# Density–time scaling of donor coherence, starting from two spins

## Premises

I model phosphorus donor electrons in silicon without host nuclear spins as point spins $1/2$ with an assumed $g$ factor of 2, so the numbers below belong to this model. Spin 0 is the central spin. The $N$ bath spins lie independently and uniformly in a cell of fixed shape and volume $V=N/n$ around it, where $n$ is the donor density. The field is along $z$, and spin operators are dimensionless.

I view each spin in the frame rotating at its own Larmor frequency, which includes any static hyperfine shift from its nucleus. I take the whole Hamiltonian to be the secular dipolar coupling,

$$\frac{H}{\hbar}=\sum_{i<j}b_{ij}\Big[S_i^zS_j^z-\frac{\kappa_{ij}}{4}\big(S_i^+S_j^-+S_i^-S_j^+\big)\Big],\tag{1}$$

$$b_{ij}=D\,\frac{1-3\cos^2\theta_{ij}}{r_{ij}^3},\qquad D=\frac{\mu_0g^2\mu_B^2}{4\pi\hbar}.$$

Here $r_{ij}$ is the separation and $\theta_{ij}$ its angle to the field. I set $\kappa_{ij}=1$ for a pair with equal Larmor frequencies and $\kappa_{ij}=0$ otherwise, and assign the frequencies independently of position and density.

The central spin starts along $x$ and the bath is maximally mixed. Pulses are instantaneous rotations, independent of position. The coherence at total time $t$ is $L=2\langle S_0^x\rangle$, and $W$ is its average over positions. Free decay has no pulse. In the echo, a pulse at $t/2$ turns the central spin by $\pi$ and each bath spin by $\beta$, both about $x$. I define $T_2^*$ and $T_2$ as the first times at which $W$ reaches $1/e$ in free decay and in the echo. By the choice of frame, $T_2^*$ contains no spread of Larmor frequencies.

## Two spins

I start with $N=1$, $\kappa_{01}=0$ and $b=b_{01}$. The bath spin evolves under $\pm Q$, with $Q=bS_1^z/2$, according as the central spin is up or down. The coherence is the overlap of these two evolutions, so free decay gives $L=\tfrac12\mathrm{Tr}\,e^{-2iQt}=\cos(bt/2)$.

With $R$ the rotation of the bath spin, the two echo evolutions are $e^{iQt/2}Re^{-iQt/2}$ and $e^{-iQt/2}Re^{iQt/2}$. The rotation flips the spin with probability $p=\sin^2(\beta/2)$. An unflipped spin leaves no phase and a flipped one leaves $\pm bt/2$, hence

$$L=\tfrac12\mathrm{Tr}\big[R^\dagger e^{iQt}Re^{-iQt}\big]=1-p\,\big[1-\cos(bt/2)\big].\tag{2}$$

Setting $p=1$ reproduces free decay, so (2) covers both sequences.

For the average I need the distribution of $|b|$. With $u=\cos\theta$, the region in which $|b|/2\ge\omega$ has the volume

$$\frac{4\pi}{3}\,\frac{D}{2\omega}\int_0^1|1-3u^2|\,du=\frac{K}{\omega},\qquad K=\frac{8\pi D}{9\sqrt3}.\tag{3}$$

These regions all have the same shape, and I choose the one of volume $V$ as my cell. A spin placed uniformly in it has $|b|/2=K/(Vv)$, with $v$ uniform between 0 and 1. I put $a=Kt/V$, substitute $w=1/v$ and integrate by parts:

$$f(a)=\int_0^1\Big[1-\cos\frac av\Big]dv=1-\cos a+a\Big[\frac\pi2-\mathrm{Si}(a)\Big],\tag{4}$$

where $\mathrm{Si}(a)=\int_0^a(\sin w/w)\,dw$. Since $V=1/n$,

$$W_1=1-p\,f(Knt).\tag{5}$$

Density and time enter through their product. Without a bath spin nothing decays, so two spins are the smallest system that shows this.

## From one bath spin to the continuum

I now allow any $N$, keep all $\kappa_{ij}=0$ and set $Q=\tfrac12\sum_jb_{0j}S_j^z$. The couplings within the bath commute with $Q$. Their contribution after the pulse cancels between the two evolutions, and their contribution before it cancels by the cyclic property of the trace. The coherence is therefore a product of one factor (2) per bath spin. Independent positions give

$$W_N=\big[1-p\,f(s/N)\big]^N,\qquad s=Knt.\tag{6}$$

From (4), $f(a)=\pi a/2+O(a^2)$. The limit $N\to\infty$ at fixed $n$ is then

$$W_\infty=e^{-\pi ps/2},\qquad T_2^*=\frac{2}{\pi Kn}=\frac{9\sqrt3\,\hbar}{\pi\mu_0g^2\mu_B^2\,n},\qquad T_2=\frac{T_2^*}{p}.\tag{7}$$

## Numbers

The model has $K$ = 5.26 × 10⁻¹³ cm³/s. For the echo I choose $\beta=\pi/2$, so $p=1/2$. Each coherence time equals $s_N/(Kn)$, where

$$f(s_N/N)=\frac{1-e^{-1/N}}{p}.$$

The derivative $f'(a)=\pi/2-\mathrm{Si}(a)$ is positive up to $a=3/2$, so a root in that interval is the first crossing. For free decay I find $s_1$ = 0.473, $s_{10}$ = 0.618 and $s_\infty$ = 0.637. For the echo the values are 1.38, 1.26 and 1.27.

| $n$ (cm⁻³) | $T_2^*$, $N=1$ (ms) | $T_2^*$, $N\to\infty$ (ms) | $T_2$, $N=1$ (ms) | $T_2$, $N\to\infty$ (ms) |
|---|---|---|---|---|
| 10¹³ | 90.0 | 121 | 263 | 242 |
| 10¹⁴ | 9.00 | 12.1 | 26.3 | 24.2 |
| 10¹⁵ | 0.900 | 1.21 | 2.63 | 2.42 |

At each density the two-spin model gives 0.743 times the continuum $T_2^*$ and 1.08 times the continuum $T_2$.

One bath spin and the continuum give the same initial slope but differ at later times, as the plot of $W$ against $s=Knt$ shows for free decay ($p=1$) and for the echo ($p=1/2$). With $N=1$ the coherence passes through a minimum, which is negative in free decay, while with $N=10$ it already lies close to the exponential (7). Each curve holds at every density, and its first crossing of $1/e$ is at $s_N$.

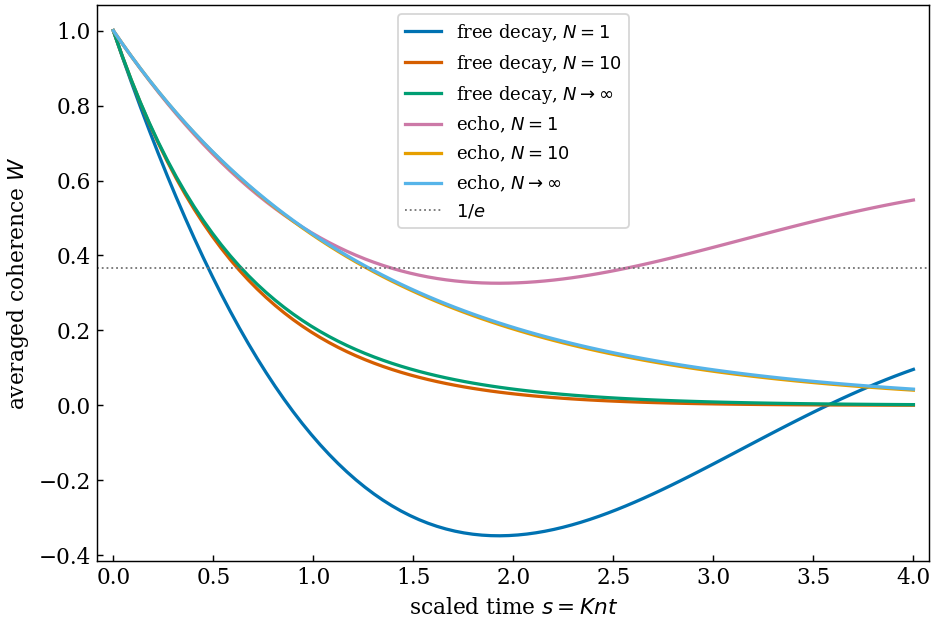

The threshold need not be reached. The integral (4) shows that $0\le f\le2$, so $W_1\ge1-2p$, which stays above $1/e$ for $p=1/4$. For $p=0$, (6) gives $W_N=1$ at all times.

## Three spins with a flip-flop

To see the scaling with terms that do not commute, I take $N=2$, $\kappa_{12}=1$, $\kappa_{01}=\kappa_{02}=0$ and an echo with $\beta=0$. I write $\Delta=b_{01}-b_{02}$ and $c=b_{12}$. The two parallel bath states refocus and each contribute 1.

In the span of $\uparrow\downarrow$ and $\downarrow\uparrow$, with Pauli matrices $\boldsymbol\sigma$, the bath evolves under $(\pm\Delta\sigma_z-c\sigma_x)/4$, up to a common constant. Each half of the sequence is a rotation $\cos\varphi-i\sin\varphi\;\mathbf m_\pm\!\cdot\boldsymbol\sigma$ about a unit vector $\mathbf m_\pm$, with

$$\varphi=\frac t8\sqrt{\Delta^2+c^2},\qquad|\mathbf m_+\times\mathbf m_-|=\frac{2|\Delta c|}{\Delta^2+c^2}.$$

The two orders of these rotations differ in the sign of the cross-product term, so their overlap is $1-2|\mathbf m_+\times\mathbf m_-|^2\sin^4\varphi$. Averaging over the four bath states gives

$$L=1-\frac{4\Delta^2c^2}{(\Delta^2+c^2)^2}\,\sin^4\!\Big(\frac t8\sqrt{\Delta^2+c^2}\Big).\tag{8}$$

A dilation multiplies $\Delta$ and $c$ by the same factor. It leaves the depth of the dip unchanged and rescales its time.

As an example I put the bath spins at distance $n^{-1/3}$ from the central spin, one along $z$ and one along $x$. Then $\Delta=-3Dn$ and $c=-Dn/(4\sqrt2)$, and the depth is 0.0138 at any density. The first minimum, at $t=4\pi/\sqrt{\Delta^2+c^2}$, comes after 1280 ms at 10¹³ cm⁻³ and after 12.8 ms at 10¹⁵ cm⁻³.

## Comparison with the general statement

Now I allow any $N$, any cell shape, any fixed $\kappa_{ij}$, and pulses $P_k$ that divide $t$ into fixed fractions $\delta_1,\dots,\delta_M$. I write the positions as $\mathbf r_i=n^{-1/3}\boldsymbol\rho_i$. The $\boldsymbol\rho_i$ are uniform in a cell of volume $N$, so their distribution does not contain $n$. Angles are unchanged and each $r_{ij}^{-3}$ supplies one factor $n$. Thus (1) becomes $H/\hbar=nG$, where $G$ is an operator fixed by the $\boldsymbol\rho_i$, and the propagator is

$$U=e^{-i\,nt\,\delta_MG}P_{M-1}\cdots P_1\,e^{-i\,nt\,\delta_1G}.$$

Neither the initial state nor the observable contains $n$ or $t$. Averaging over the $\boldsymbol\rho_i$ gives

$$W_N(n,t)=\Phi_N(nt),\tag{9}$$

and the same form holds for $N\to\infty$ wherever that limit exists. If $\Phi_N$ first reaches $1/e$ at $nt=C$, the coherence time is $C/n$. Hence $T_2^*$ and $T_2$, when finite, both scale as $1/n$, and their ratio is independent of density.

Equations (5) to (7) are explicit cases of (9), and (8) shows the scaling in a single configuration before the average. The scaling fixes neither the shape of $\Phi_N$ nor the constant $C$: for $p=1/2$, the ratio $T_2/T_2^*$ is 2.92 with one bath spin and 2 in the continuum.

The proof used a distribution of positions with no length other than $n^{-1/3}$. To introduce a second length, I empty the innermost region of the family (3), of fixed volume $V_c$. The limit of (6) becomes

$$\ln W_\infty=-pn\int_{V_c}^\infty\Big[1-\cos\frac{Kt}{V'}\Big]dV'=-\frac{\pi ps}{2}+p\,nV_c\,f\Big(\frac{s}{nV_c}\Big).$$

The last term depends on $n$ at fixed $s$, so it breaks the scaling, and it lies between 0 and $2pnV_c$. For an assumed $V_c$ of 1000 nm³, it changes $\ln W_\infty$ by at most 0.0020 at densities up to 10¹⁵ cm⁻³.